# Does it matter whether the spike or the flash comes first?

An implanted layer receives two heat pulses: a spike and a flash. Each pulse drives the dopant towards its own level of electrical activation. This guide derives how much the final activation depends on the order of the pulses. At each **Predict** stop, write down your answer before reading on.

## 1. Premises and conventions

Let $a$ be the active fraction: the number of electrically active dopant atoms divided by the number of all dopant atoms in the layer. Its value before the first pulse is $a_0$, with $0\le a_0\le 1$. The derivation uses these premises.

1. **First-order relaxation.** During a pulse,
$$\frac{da}{dt}=k(t)\,\bigl(A-a\bigr),$$
where $k(t)\ge 0$ is a rate and $A$ is the fraction approached. For the spike $A=a_S$, for the flash $A=a_F$, and both lie between 0 and 1. Section 6 relaxes the assumption that $A$ is constant within a pulse.
2. **No further memory.** The rate and the approached fraction are set by the pulse. They do not depend on $a$ or on what happened earlier, so each pulse has the same $k(t)$ and $A$ in either position.
3. **Quiet intervals.** Between the pulses $a$ does not change, and the total number of dopant atoms stays fixed throughout.

The integrated rates are
$$s=\int_{\text{spike}}k\,dt,\qquad f=\int_{\text{flash}}k\,dt .$$
They are pure numbers, and both are taken as finite and positive.

The order effect is defined as
$$\Delta = a_{\text{spike, then flash}}-a_{\text{flash, then spike}} .$$
A positive $\Delta$ means that finishing with the flash gives more activation.

## 2. What one pulse does

**Predict.** The rate $k(t)$ rises and falls during a pulse. Does the final fraction depend on the shape of $k(t)$, or on its integral?

Start the clock at the beginning of the pulse and define
$$\theta(t)=\int_0^t k(t')\,dt',\qquad \frac{d\theta}{dt}=k(t).$$
Multiply the distance from the approached fraction by $e^{\theta}$ and differentiate:
$$\frac{d}{dt}\Bigl[e^{\theta}(a-A)\Bigr]
=e^{\theta}\Bigl[k\,(a-A)+\frac{da}{dt}\Bigr]
=e^{\theta}\Bigl[k\,(a-A)+k\,(A-a)\Bigr]=0 .$$
The product in brackets is therefore constant. Equating its values at the start and at the end of the pulse gives
$$a_{\text{end}}=A+(a_{\text{start}}-A)\,e^{-\theta_{\text{end}}} .$$

So the integral decides. Two pulses with different shapes but equal integrated rates and equal $A$ have the same effect.

It helps to name the surviving part of the initial distance:
$$q_S=e^{-s},\qquad q_F=e^{-f}.$$
Each pulse is then a map that takes the fraction before it to the fraction after it:
$$P_S(a)=q_S\,a+(1-q_S)\,a_S,\qquad P_F(a)=q_F\,a+(1-q_F)\,a_F .$$

Each map is a weighted mean of the old fraction and the approached one. The weights are positive and add up to 1, so a fraction that starts between 0 and 1 stays there.

## 3. Put the pulses in sequence

**Predict.** In the final fraction after both pulses, what multiplies $a_0$? Will that factor change when the order is reversed?

For the spike first, insert $P_S(a_0)$ into $P_F$:
$$\begin{aligned}
a_{SF}&=q_F\bigl[q_S a_0+(1-q_S)a_S\bigr]+(1-q_F)a_F\\
&=q_Fq_S\,a_0+q_F(1-q_S)\,a_S+(1-q_F)\,a_F .
\end{aligned}$$

For the flash first, insert $P_F(a_0)$ into $P_S$:
$$\begin{aligned}
a_{FS}&=q_S\bigl[q_F a_0+(1-q_F)a_F\bigr]+(1-q_S)a_S\\
&=q_Sq_F\,a_0+q_S(1-q_F)\,a_F+(1-q_S)\,a_S .
\end{aligned}$$

The factor of $a_0$ is $q_Sq_F=e^{-(s+f)}$ in both lines. The initial state is forgotten to the same degree in either order.

The other two terms do change. The contribution of the first pulse is reduced by the survival factor of the second, while the contribution of the last pulse is kept whole.

## 4. Subtract

**Predict.** The terms in $a_0$ cancel. Before doing the algebra, name two situations in which $\Delta$ has to vanish.

Collect the terms in $a_F$ and $a_S$ separately:
$$\begin{aligned}
\Delta=a_{SF}-a_{FS}
&=a_F\bigl[(1-q_F)-q_S(1-q_F)\bigr]+a_S\bigl[q_F(1-q_S)-(1-q_S)\bigr]\\
&=a_F(1-q_F)(1-q_S)-a_S(1-q_S)(1-q_F).
\end{aligned}$$
The two products are equal, so they factor out:

$$\boxed{\;\Delta=(a_F-a_S)\,\bigl(1-e^{-s}\bigr)\bigl(1-e^{-f}\bigr)\;}$$

The result vanishes if the two approached fractions coincide. It also vanishes in the limit where either integrated rate goes to zero, because that pulse then does nothing. The initial fraction $a_0$ does not appear.

### A second route through matrices

Write the state as a column with entries $a$ and 1. Each pulse becomes a matrix:
$$M_S=\begin{pmatrix}q_S&(1-q_S)a_S\\0&1\end{pmatrix},\qquad
M_F=\begin{pmatrix}q_F&(1-q_F)a_F\\0&1\end{pmatrix}.$$
The matrix of the earlier pulse stands on the right, so spike-then-flash is $M_FM_S$. The difference between the two orders is the commutator
$$M_FM_S-M_SM_F=\begin{pmatrix}0&\Delta\\0&0\end{pmatrix}.$$
The upper-left entry multiplies $a_0$. It is zero because the numbers $q_F$ and $q_S$ commute. What remains is a shift by $\Delta$, the same for every starting fraction.

## 5. Read the result

**Predict.** You want the highest final activation from these two pulses. Which should come last?

Both factors in parentheses are positive, so $\Delta$ has the sign of $a_F-a_S$. The pulse with the larger approached fraction should come last. This rule needs neither $a_0$ nor the values of $s$ and $f$.

Now consider three limits.

**Two weak pulses.** Let $s=\lambda\sigma$ and $f=\lambda\varphi$, with $\sigma$ and $\varphi$ fixed and $\lambda\to0$. Since $1-e^{-x}=x+O(x^2)$,
$$\Delta=(a_F-a_S)\,\sigma\varphi\,\lambda^2+O(\lambda^3).$$
The order effect is of second order in the pulse strength. The change made by a single spike, $(a_S-a_0)(1-e^{-s})$, is of first order when $a_0\ne a_S$.

**A complete flash.** Let $f\to\infty$ at fixed $s$. Then $a_{SF}\to a_F$, because a flash at the end erases everything before it. In the other order the spike starts from $a_F$ and gives $a_{FS}\to a_S+(a_F-a_S)e^{-s}$. The difference is $(a_F-a_S)(1-e^{-s})$, in agreement with the boxed formula.

**Two complete pulses.** If $s$ and $f$ both go to infinity, then $\Delta\to a_F-a_S$. The last pulse sets the final fraction. For finite $s$ and $f$ both factors are below 1, so $|\Delta|<|a_F-a_S|$ whenever the approached fractions differ.

## 6. What if the approached fraction varies during a pulse?

The temperature changes within a pulse, so the approached fraction may change too. Replace $A$ by a function $a_*(t)$ that is fixed by the pulse.

**Predict.** Can a single number still represent the pulse? If so, is it the plain time average of $a_*(t)$?

Use the same factor $e^\theta$ as before:
$$\frac{d}{dt}\bigl[e^{\theta}a\bigr]=e^{\theta}\,k\,a_* .$$
Integrate from the start to the end of the pulse, at time $t_e$, and write $\theta_e=\theta(t_e)$:
$$a_{\text{end}}=e^{-\theta_e}a_{\text{start}}+\int_0^{t_e}w(t)\,a_*(t)\,dt,\qquad
w(t)=k(t)\,e^{-[\theta_e-\theta(t)]}.$$
The weight $w$ is the derivative of $e^{-[\theta_e-\theta(t)]}$, so its integral is
$$\int_0^{t_e}w\,dt=1-e^{-\theta_e}.$$
Define the effective approached fraction as the weighted mean
$$A_{\text{eff}}=\frac{1}{1-e^{-\theta_e}}\int_0^{t_e}w(t)\,a_*(t)\,dt .$$
The map of the pulse becomes
$$a_{\text{end}}=e^{-\theta_e}a_{\text{start}}+\bigl(1-e^{-\theta_e}\bigr)A_{\text{eff}},$$
which has the form found in Section 2.

One number does suffice, but in general it is not the time average. At constant rate, the weight favours late moments over early ones. With $a_S$ and $a_F$ read as effective fractions, Sections 3 to 5 hold unchanged.

## 7. From a temperature pulse to an integrated rate

To obtain $s$ and $f$, take an Arrhenius rate
$$k=k_0\,e^{-E/(k_BT)}$$
and a model pulse with peak temperature $T_p$ (in kelvin) and time scale $\tau$:
$$T(t)=\frac{T_p}{1+t^2/\tau^2},\qquad -t_r\le t\le t_r .$$
Time is now counted from the peak. The pulse begins and ends at the base temperature $T_r<T_p$, which fixes $t_r=\tau\sqrt{T_p/T_r-1}$.

**Predict.** The reciprocal temperature is quadratic in time. What is the shape of $k(t)$?

With $\varepsilon=E/(k_BT_p)$, the rate is
$$k(t)=k_0e^{-\varepsilon}\,e^{-\varepsilon t^2/\tau^2},$$
a Gaussian cut off at $\pm t_r$. Substituting $y=\sqrt{\varepsilon}\,t/\tau$ gives
$$\int_{-t_r}^{t_r}k\,dt
=k_0e^{-\varepsilon}\,\frac{\tau}{\sqrt\varepsilon}\int_{-y_r}^{y_r}e^{-y^2}dy
=k_0e^{-\varepsilon}\,\tau\sqrt{\frac{\pi}{\varepsilon}}\;\operatorname{erf}(y_r),$$
where
$$y_r=\sqrt{\varepsilon}\,\frac{t_r}{\tau}=\sqrt{\frac{E}{k_B}\Bigl(\frac1{T_r}-\frac1{T_p}\Bigr)} .$$
This expression gives $s$ with the spike values of $T_p$ and $\tau$, and $f$ with the flash values.

## 8. Numerical illustration: phosphorus in germanium

Consider a model of a phosphorus-implanted germanium layer with a spike peaking at 500 °C and a flash peaking at 800 °C. In kelvin the peaks are 773.15 K and 1073.15 K. All other inputs are assumed model parameters, so the results belong to this model:

| Assumed parameter | Value |
|---|---|
| Base temperature $T_r$ | 300 K |
| Activation energy $E$ | 1.5 eV |
| Rate prefactor $k_0$ | 3 × 10⁹ s$^{-1}$ |
| Spike time scale $\tau$ | 4 s |
| Flash time scale $\tau$ | 10 ms |
| Effective fraction approached in the spike, $a_S$ | 0.3 |
| Effective fraction approached in the flash, $a_F$ | 0.6 |
| Total phosphorus density | 5 × 10¹⁹ cm$^{-3}$ |

**Predict.** The flash is hotter but much shorter. Which pulse has the larger integrated rate here?

The peak rates are 0.500 s$^{-1}$ in the spike and 271 s$^{-1}$ in the flash, a ratio of 541. The formula of Section 7 then gives

- $s$ = 0.748, so the spike covers a share $1-e^{-s}$ = 0.527 of the distance to $a_S$;
- $f$ = 1.19, so the flash covers a share $1-e^{-f}$ = 0.696 of the distance to $a_F$.

The flash has the larger integrated rate: its higher peak rate outweighs its shorter duration.

The order effect follows from the boxed formula:

$\Delta$ = (0.6 − 0.3) × 0.527 × 0.696 = 0.110.

**Predict.** Start from an assumed initial fraction of 0.1. If the flash comes first, does the later spike raise or lower the activation?

The flash takes the fraction to 0.448. This lies above $a_S$ = 0.3, so the spike pulls it down, to 0.370. In the other order, the spike first gives 0.205 and the flash then raises this to 0.480.

Repeat the sequence with a second assumed initial fraction to test the independence from $a_0$:

| Initial fraction $a_0$ | Spike, then flash | Flash, then spike | Difference $\Delta$ |
|---|---|---|---|
| 0.1 | 0.4802 | 0.3702 | 0.1100 |
| 0.5 | 0.5377 | 0.4277 | 0.1100 |

Both final fractions rise with the initial one, but their difference stays the same. Multiplied by the total phosphorus density, it amounts to 5.50 × 10¹⁸ cm$^{-3}$ more active phosphorus when the flash comes last.

The gap between the two curves opens from zero as the integrated rate $f$ of the flash grows, and then levels off. They show the final active fraction for the two orders, with $a_0$ = 0.1, $s$ = 0.748, $a_S$ = 0.3 and $a_F$ = 0.6 held fixed; the vertical line marks the model flash at $f$ = 1.19. With the flash last, the fraction approaches $a_F$, whereas a final spike keeps it well below that level.

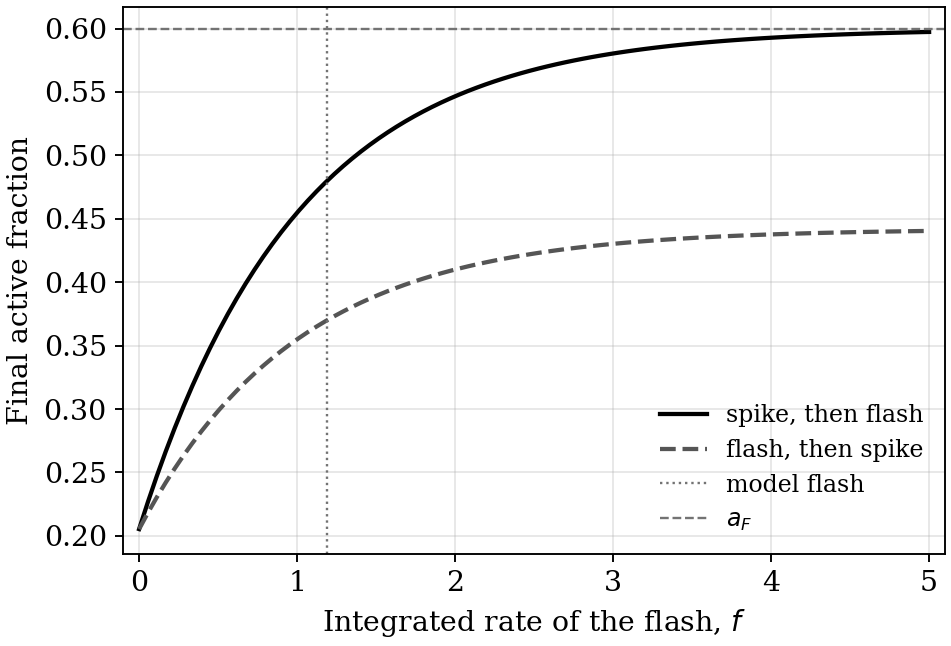

